# Which way does the gap move? Field response of a buckled honeycomb layer

Stanene is a honeycomb layer of tin. It is modelled here as buckled: sublattice A lies at height $z=+l$ and sublattice B at $z=-l$. A perpendicular field $E_z$ then gives the two sublattices different electron energies and competes with the spin–orbit coupling $\lambda>0$. The model uses the assumed values $\lambda=$ 0.1 eV and $l=$ 0.04 nm.

## Question

The layer starts at $E_z=$ 1.5 V/nm. One quantity at a time is then changed, and everything else keeps its starting value:

1. The field rises to 2.0 V/nm.
2. The field rises to 3.5 V/nm.
3. The field is reversed.
4. The buckling parameter $l$ rises to an assumed 0.05 nm.
5. The spin–orbit coupling falls to an assumed 0.05 eV.

In each case, does the band gap grow or shrink, by how much, and does the layer keep its topological phase?

## The model and its gap

Let $e>0$ be the elementary charge and $E_z$ the uniform field acting at the layer, positive along $+z$. An electron has potential energy $+eE_zz$, so sublattice A shifts by $+leE_z$ and B by $-leE_z$.

The tight-binding model has nearest-neighbour hopping, intrinsic spin–orbit coupling and this sublattice shift. It conserves the spin component $s_z$. Label the valleys $K,K'$ by $\xi=+1,-1$ and spin up, down by $s=+1,-1$. Near each valley centre,

$$
H_{\xi s}=\hbar v(\xi k_x\tau_x+k_y\tau_y)+m_{\xi s}\tau_z,\qquad m_{\xi s}=leE_z-\xi s\lambda ,
$$

where the Pauli matrices $\tau$ act on the sublattices and $\mathbf k$ is measured from the valley centre. The sign before $\lambda$ is a convention for this model.

Squaring $H_{\xi s}$ gives the energies $\pm\sqrt{\hbar^2v^2k^2+m_{\xi s}^2}$. Each valley–spin pair therefore has the gap $2|m_{\xi s}|$ at $k=0$. All four pairs are centred on zero energy, so the smallest of these gaps is the gap $G$ of the layer:

$$
G=|\Delta|,\qquad \Delta=2\left(\lambda-le|E_z|\right).
$$

It closes at $|E_z|=E_c$, with

$$
E_c=\frac{\lambda}{el}.
$$

For the starting parameters, $E_c=$ 2.50 V/nm.

At $E_z=+E_c$, the pairs with $\xi s=+1$ become gapless: spin up at $K$ and spin down at $K'$. The other two pairs keep a gap of $4\lambda=$ 400 meV. With the Fermi level at zero energy, the layer is a spin-valley-locked semimetal.

## What the sign of $\Delta$ means

Let the Fermi level lie in the gap, so that the lower bands are filled. With Berry connection $\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle$ and curvature $\Omega=\partial_{k_x}A_y-\partial_{k_y}A_x$, the lower band has

$$
\Omega_{\xi s}=\frac{\xi m_{\xi s}\hbar^2v^2}{2(\hbar^2v^2k^2+m_{\xi s}^2)^{3/2}} .
$$

Integration over the plane of the Dirac model, divided by $2\pi$, gives

$$
C_{\xi s}=\frac{\xi}{2}\,\mathrm{sgn}(m_{\xi s}).
$$

Adding the valleys gives $C_s$ for each spin:

- **For $\Delta>0$**, the masses for $\xi s=+1$ and $\xi s=-1$ have opposite signs. Then $C_\uparrow=-1$ and $C_\downarrow=+1$.
- **For $\Delta<0$**, all four masses have the sign of $E_z$. Then $C_\uparrow=C_\downarrow=0$, but the valley difference $C_v=\sum_{\xi s}\xi C_{\xi s}$ equals $2\,\mathrm{sgn}(E_z)$.

These spin sums are also the Chern numbers of the lattice bands. At large field, the filled states sit on the sublattice of lower energy and $C_s=0$, in agreement with the sum. As the field is lowered, the gap can close only at the valley centres, because the nearest-neighbour coupling vanishes only there. The Dirac model thus supplies the change in $C_s$.

By bulk–edge correspondence, $|C_s|$ is the magnitude of the net number of channels of spin $s$ at an edge. Thus $\Delta>0$ is a quantum spin Hall insulator, with opposite spins travelling in opposite directions along an edge. The phase with $\Delta<0$ is a valley Hall insulator, whose net number of edge channels is zero for each spin.

## Prediction by reasoning

At the start, the field energy $le|E_z|$ is 60.0 meV. It is smaller than $\lambda$, so $\Delta>0$ and the layer is a quantum spin Hall insulator.

The useful quantity is the signed $\Delta$. It is linear in $|E_z|$, in $l$ and in $\lambda$ when each is varied alone. Find its new value first, then take the magnitude to get the gap.

1. **Moderately higher field.** The field energy moves closer to $\lambda$ but stays below it. The gap shrinks and the phase survives.
2. **Field beyond $E_c$.** The gap shrinks to zero and reopens with $\Delta<0$. For a starting field $0<E_z<E_c$, the field $2E_c-E_z$ has the same gap in the other phase. The chosen end field is this partner, so the gap returns to its starting value while the phase changes.
3. **Reversed field.** $\Delta$ depends on $|E_z|$, so the gap and phase stay the same. The smallest gap moves from the pairs with $\xi s=+1$ to those with $\xi s=-1$: the spin at the band edge of each valley flips.
4. **Larger buckling.** The same field produces a larger sublattice energy difference. The gap shrinks, and $E_c$ falls as $1/l$. The starting field is still below the new $E_c$, so the phase survives.
5. **Weaker spin–orbit coupling.** The new $\lambda$ is smaller than the unchanged field energy. The gap closes on the way and reopens in the valley Hall phase.

## Calculation

The starting value is

$$
\Delta_0=2(\lambda-le|E_z|)=\text{80.0 meV}.
$$

For changes in field magnitude alone,

$$
\delta\Delta=-2le\,\delta|E_z| ,
$$

so each additional 1 V/nm changes $\Delta$ by −80.0 meV. For the other two parameters,

$$
\delta\Delta=-2e|E_z|\,\delta l,\qquad \delta\Delta=2\,\delta\lambda .
$$

These relations give the following results:

| Change | $\delta\Delta$ (meV) | New $\Delta$ (meV) | New gap $G$ (meV) | Phase |
|---|---:|---:|---:|---|
| 1. Field to 2.0 V/nm | −40.0 | 40.0 | 40.0 | Quantum spin Hall |
| 2. Field to 3.5 V/nm | −160 | −80.0 | 80.0 | Valley Hall |
| 3. Field reversed | 0 | 80.0 | 80.0 | Quantum spin Hall |
| 4. $l$ to 0.05 nm | −30.0 | 50.0 | 50.0 | Quantum spin Hall |
| 5. $\lambda$ to 0.05 eV | −100 | −20.0 | 20.0 | Valley Hall |

Changes 4 and 5 also move the critical field, to 2.00 V/nm and 1.25 V/nm respectively. The operating field lies below the first value and above the second, which confirms the phases in the table.

The plot below shows the gap against the field magnitude for the starting parameters, $l=$ 0.04 nm and $\lambda=$ 0.1 eV, and with either $l$ raised to 0.05 nm or $\lambda$ lowered to 0.05 eV. Each curve reaches zero at its own critical field, with the quantum spin Hall phase to the left of that point and the valley Hall phase to the right. On the starting curve, the gaps at 1.5 V/nm and 3.5 V/nm are equal but lie on opposite sides of the closing.

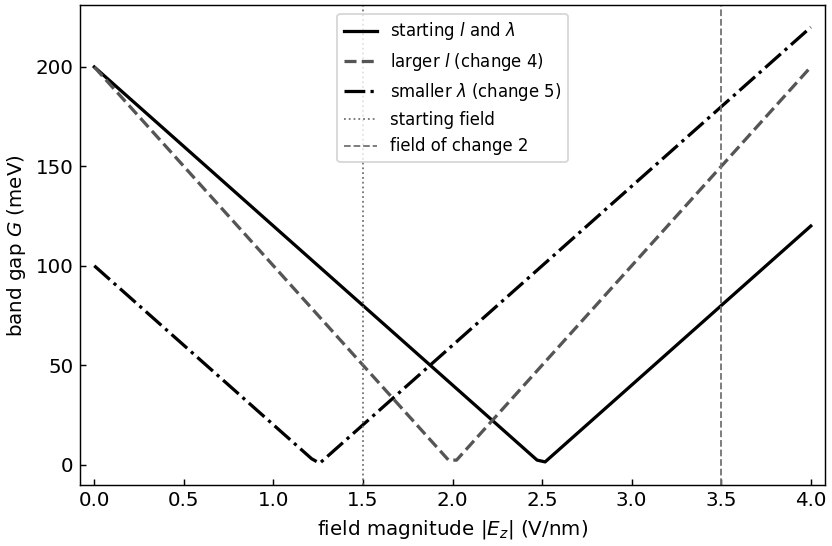

In change 5, the signed quantity moves by −100 meV, but the gap changes by −60.0 meV. The difference arises because $\Delta$ passes through zero and its magnitude then grows again.

Change 2 shows why the gap alone does not identify the state of this model. The initial and final gaps are equal, yet the initial state has a net edge channel for each spin and the final state has none. The sign of $\Delta$ distinguishes them.